# Cascade capture of hot electrons in a strong field: which limits apply, and where do they cross?

**Question.** I am modelling electron capture by ionised S donors in the depletion layer of a Si diode. The field is 10⁴ V/cm, the lattice is at 300 K, and the electrons may be hotter than the lattice. For the cascade cross section I was given

$$\sigma=\frac{4\pi}{3l_0}\left(\frac{Ze^2}{4\pi\varepsilon}\right)^3\frac{1}{(kT_e)^2\,(kT+E_{PF})},\qquad E_{PF}=\sqrt{\frac{Ze^3F}{\pi\varepsilon}} .$$

Where does it come from, how does it scale with each parameter, and on which side of the crossovers does my diode sit?

---

**Answer.** Your diode sits close to the crossover between the weak-field and strong-field laws, so neither limiting law serves there. The whole field dependence is a factor $1/(1+x)$ with $x=E_{PF}/kT$, and carrier heating adds a factor $(T/T_e)^2$.

## Conventions and premises

Here $e>0$, $F$ is the field magnitude, $\varepsilon=\varepsilon_r\varepsilon_0$, and $Ze$ is the charge of the empty donor. I write $a=Ze^2/(4\pi\varepsilon)$, an energy times a length. $E$ is the total electron energy, measured from the band edge far from the donor at zero field, and $w=-E$ is the binding energy. The premises are:

1. Electrons have one isotropic mass $m$ and move classically. Below the escape threshold their phase-space density $f$ depends on $E$ alone, and the orbits are those of the field-free Coulomb well.
2. They exchange energy with acoustic phonons of speed $s$ in small steps. Phonon energies are well below $kT$, and scattering is isotropic with a mean free path $l\propto1/T$.
3. The field is uniform across the well and opens every orbit with $w<E_{PF}$.
4. Free electrons are Maxwellian at $T_e$. The opened orbits have the phase-space density of free electrons at zero kinetic energy, $f_0=n(2\pi mkT_e)^{-3/2}$, where $n$ is the free-electron density.
5. Captured electrons disappear at a depth far below $E_{PF}$ and $kT$.

## Derivation

**Threshold.** In the direction opposite to the field, the electron's potential energy is $-a/r-eFr$. Its maximum lies at $r_s=\sqrt{a/(eF)}$ and has the value $-2\sqrt{aeF}=-E_{PF}$. A field-free orbit with $w=E_{PF}$ reaches out to $a/E_{PF}=r_s/2$, which is inside the saddle.

**Diffusion in energy.** A collision that turns the momentum $p$ by an angle $\theta$ changes the energy by $\pm s\,p\sqrt{2(1-\cos\theta)}$. The angular mean of the square is $2s^2p^2$. With kinetic energy $\epsilon$ and speed $v$, the diffusion coefficient is half of this times the collision rate $v/l$:

$$D(\epsilon)=\frac{s^2p^2v}{l}=\frac{kT\,\epsilon\,v}{l_0},\qquad l_0=\frac{l\,kT}{2ms^2}.$$

Since $l\propto1/T$, the length $l_0$ does not depend on $T$.

**Sum over an energy shell.** At fixed $r$, the momentum integral of $D\,\delta(E-H)$, with $H$ the energy function, is $8\pi mkT\epsilon^2/l_0$, where $\epsilon=a/r-w$. Hence

$$B(w)=\frac{32\pi^2mkT}{l_0}\int_0^{a/w}(a-wr)^2dr=\frac{32\pi^2mkT\,a^3}{3l_0\,w}.$$

**Flux.** The downward flux must vanish for $f\propto e^{-E/kT}$, so it is $J=B\,(df/dE+f/kT)$. Multiplying by $e^{E/kT}/B$ and integrating from the deep sink up to the threshold gives

$$J\int_{E_{PF}}^{\infty}\frac{e^{-w/kT}}{B(w)}\,dw=f_0\,e^{-E_{PF}/kT}.$$

Because $1/B\propto w$, the integral needed is

$$\int_{E_{PF}}^\infty w\,e^{-w/kT}dw=kT(kT+E_{PF})\,e^{-E_{PF}/kT}.$$

The exponentials cancel, and

$$J=f_0\,\frac{32\pi^2ma^3}{3l_0(kT+E_{PF})}.$$

Dividing by $n\langle v\rangle$, with $\langle v\rangle=\sqrt{8kT_e/(\pi m)}$, gives the cross section you quote. The capture coefficient is

$$c=\sigma\langle v\rangle=\frac{4\pi a^3}{3l_0}\sqrt{\frac{8}{\pi m}}\;\frac{1}{(kT_e)^{3/2}(kT+E_{PF})}.$$

For $E_{PF}\ll kT$ this goes as $T_e^{-3/2}T^{-1}$.

## What dimensional analysis fixes

The available quantities are $a$, $l_0$, $kT$, $kT_e$, $eF$ and $m$. Of these, $m$ alone contains a unit of time, so it cannot enter $\sigma$. The other five are built from energy and length, which leaves three groups:

$$\sigma=\left(\frac{a}{kT}\right)^2G\!\left(\frac{a}{l_0kT},\;\frac{T_e}{T},\;\frac{a\,eF}{(kT)^2}\right).$$

The flux is linear in $D\propto1/l_0$, so $G$ is linear in its first argument. The third group equals $x^2/4$. The derivation supplies the remaining function:

$$\sigma=\sigma_0\left(\frac{T}{T_e}\right)^2\frac1{1+x},\qquad \sigma_0=\frac{4\pi a^3}{3l_0(kT)^3}.$$

## Small and large regimes

Two identities give the leading corrections together with their remainders:

$$\frac1{1+x}=1-x+\frac{x^2}{1+x},\qquad \frac{1}{1+x}=\frac1x\left[1-\frac1x+\frac1{x(1+x)}\right].$$

The exponents below are $d\ln\sigma/d\ln(\text{parameter})$ with the other parameters fixed.

| Parameter | $x\ll1$ | $x\gg1$ | any $x$ |
|---|---|---|---|
| $F$ | 0 | −1/2 | $-x/[2(1+x)]$ |
| $T$, fixed $T_e$ | −1 | 0 | $-1/(1+x)$ |
| $T=T_e$ together | −3 | −2 | $-2-1/(1+x)$ |
| $T_e$ | −2 | −2 | $-2$ |
| $Z$ | 3 | 5/2 | $3-x/[2(1+x)]$ |
| $\varepsilon$ | −3 | −5/2 | $-3+x/[2(1+x)]$ |
| $l_0$ | −1 | −1 | $-1$ |

**Field.** Let $F^*=\pi\varepsilon(kT)^2/(Ze^3)$, the field at which $x=1$. For weak fields $\sigma\propto1-\sqrt{F/F^*}$. The first correction is a square root, so the slope at $F=0$ is infinite. For strong fields $\sigma\propto F^{-1/2}(1-\sqrt{F^*/F})$.

**Lattice temperature.** With $T^*=E_{PF}/k$ and $T_e$ held fixed, $\sigma\propto T^{-1}(1-T^*/T)$ on the warm side. On the cold side $\sigma$ approaches a plateau as $1-T/T^*$.

**Charge and permittivity.** Both act through $a^3$ and through $x\propto\sqrt{Z/\varepsilon}$. With $Z^*=Z/x^2$, the small-charge form is $Z^3(1-\sqrt{Z/Z^*})$ and the large-charge form is $Z^{5/2}(1-\sqrt{Z^*/Z})$. For the permittivity the crossover is at $\varepsilon^*=\varepsilon x^2$, and the strong-field side is the side of small $\varepsilon$.

**Carrier temperature.** For $T_e=T(1+\delta)$ with small $\delta$, $\sigma$ falls by the factor $1-2\delta$ and $c$ by $1-\tfrac32\delta$. For large $T_e$ the power laws continue without a new scale. Heating and field suppress $\sigma$ equally when $T_e=T\sqrt{1+x}$. If the field itself heats the carriers as $T_e\propto F^{\,q}$, then $\sigma\propto F^{-2q-1/2}$ at $x\gg1$.

## Where the premises set further limits

**Step size.** An electron with $\epsilon=kT$ that crosses a distance $a/kT$ acquires an energy variance $2D\,a/(v\,kT)$. Relative to $kT$, its rms energy change is $\sqrt{2a/(l_0kT)}$. This must be small, which bounds $l_0$ from below and $Z$ from above.

**Phonon energy.** By the virial theorem the mean kinetic energy of a Coulomb orbit equals $w$. The largest phonon energy at that kinetic energy is $2s\sqrt{2mw}$. Requiring it to stay below $kT$ at $w=E_{PF}$ gives $x<kT/(8ms^2)$. The strong-field law therefore belongs to the window $1\ll x\ll kT/(8ms^2)$. The same condition ends the cold plateau at $kT=\sqrt{8ms^2E_{PF}}$.

**Depth of the sink.** If electrons disappear at a finite depth $w_s$, the energy integral stops there and $\sigma$ is multiplied by $1/(1-\eta)$, with

$$\eta=\frac{w_s+kT}{E_{PF}+kT}\,e^{-(w_s-E_{PF})/kT}.$$

For a deep sink the correction is exponentially small. As $w_s$ approaches $E_{PF}$, the factor grows as $kT(kT+E_{PF})/[E_{PF}(w_s-E_{PF})]$, as long as the energy steps remain smaller than $w_s-E_{PF}$.

**Filling of the opened orbits.** The flux is linear in the boundary value of $f$. If that value is $\lambda f_0$, then $\sigma$ is multiplied by $\lambda$. Thermal filling at $T_e=T$ would mean $\lambda=e^{x}$, and since $e^x>1+x$ for $x>0$, the field would then *raise* $\sigma$. The suppression thus depends on premise 4.

## Numbers for your diode

I use the compiled static dielectric constant of Si, 11.7 (300 K, Ioffe Institute). The rest describes a model donor with assumed parameters: $Z$ = 1, $l_0$ = 3000 nm, $m$ = 0.3 $m_e$, $s$ = 9000 m/s, $w_s$ = 200 meV and, for the hot case, $T_e$ = 600 K. The cross sections are therefore the model's.

- **Energies:** $kT$ = 25.9 meV and $E_{PF}$ = 22.2 meV, so $x$ = 0.858.
- **Lengths:** $a/kT$ = 4.76 nm and $r_s$ = 11.1 nm.
- **Crossovers:** $F^*$ = 1.36 × 10⁴ V/cm, $T^*$ = 257 K, $Z^*$ = 1.36 and $\varepsilon^*/\varepsilon_0$ = 8.62.
- **Cold carriers, no field:** $\sigma_0$ = 1.51 × 10⁻¹⁵ cm².
- **Cold carriers, your field:** $\sigma$ = 8.11 × 10⁻¹⁶ cm².
- **Hot carriers, your field:** $\sigma$ = 2.03 × 10⁻¹⁶ cm² and $c$ = 5.63 × 10⁻⁹ cm³/s. The combined suppression factor is 0.135.
- **Equal suppression** by heating and by field occurs at $T_e$ = 409 K.

| $F$ (V/cm) | $E_{PF}$ (meV) | $x$ | $1/(1+x)$ | exponent of $F$ |
|---|---|---|---|---|
| 100 | 2.22 | 0.0858 | 0.921 | −0.0395 |
| 1000 | 7.02 | 0.271 | 0.787 | −0.107 |
| 1.00 × 10⁴ | 22.2 | 0.858 | 0.538 | −0.231 |
| 1.00 × 10⁵ | 70.2 | 2.71 | 0.269 | −0.365 |

At your field the two-term weak-field form gives 0.142 for the field factor, against the full 0.538. The two-term strong-field form gives −0.192, which is negative. Use the full denominator $kT+E_{PF}$.

The plot below shows the deep-sink $\sigma$ against $F$ for cold carriers, $T_e=T$ = 300 K, with the other parameters of the model donor held fixed, together with the leading limiting laws $\sigma_0$ and $\sigma_0/x$. The two limits cross at $F^*$, just above your field, and there the full result is half of either. The curves stop at 1.00 × 10⁵ V/cm, where the finite sink would still change $\sigma$ only by the factor 1.02.

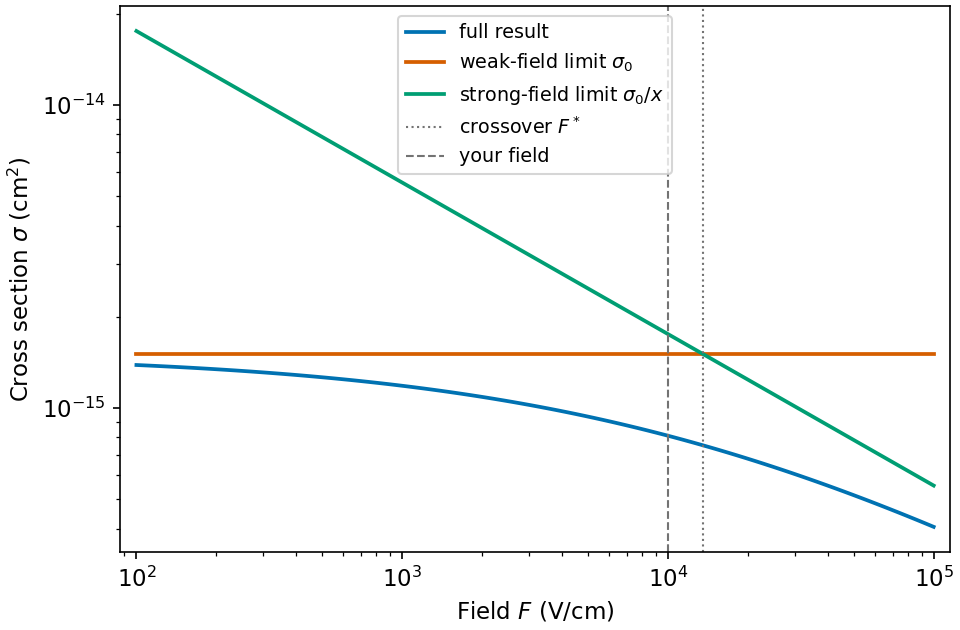

A donor with charge $2e$ lies on the strong-field side, since $1<Z^*<2$. At the same field, $l_0$ and temperatures, its cross section is 6.72 times that of the singly charged donor, between the limiting factors $2^{5/2}$ and $2^3$.

The further limits come out as follows. The relative energy step is 0.0563. The phonon condition allows $x$ up to 23.4, and the cold plateau at your field ends at 57.5 K, with $\varepsilon$ held at its 300 K value. The finite sink changes $\sigma$ by the factor 1.005.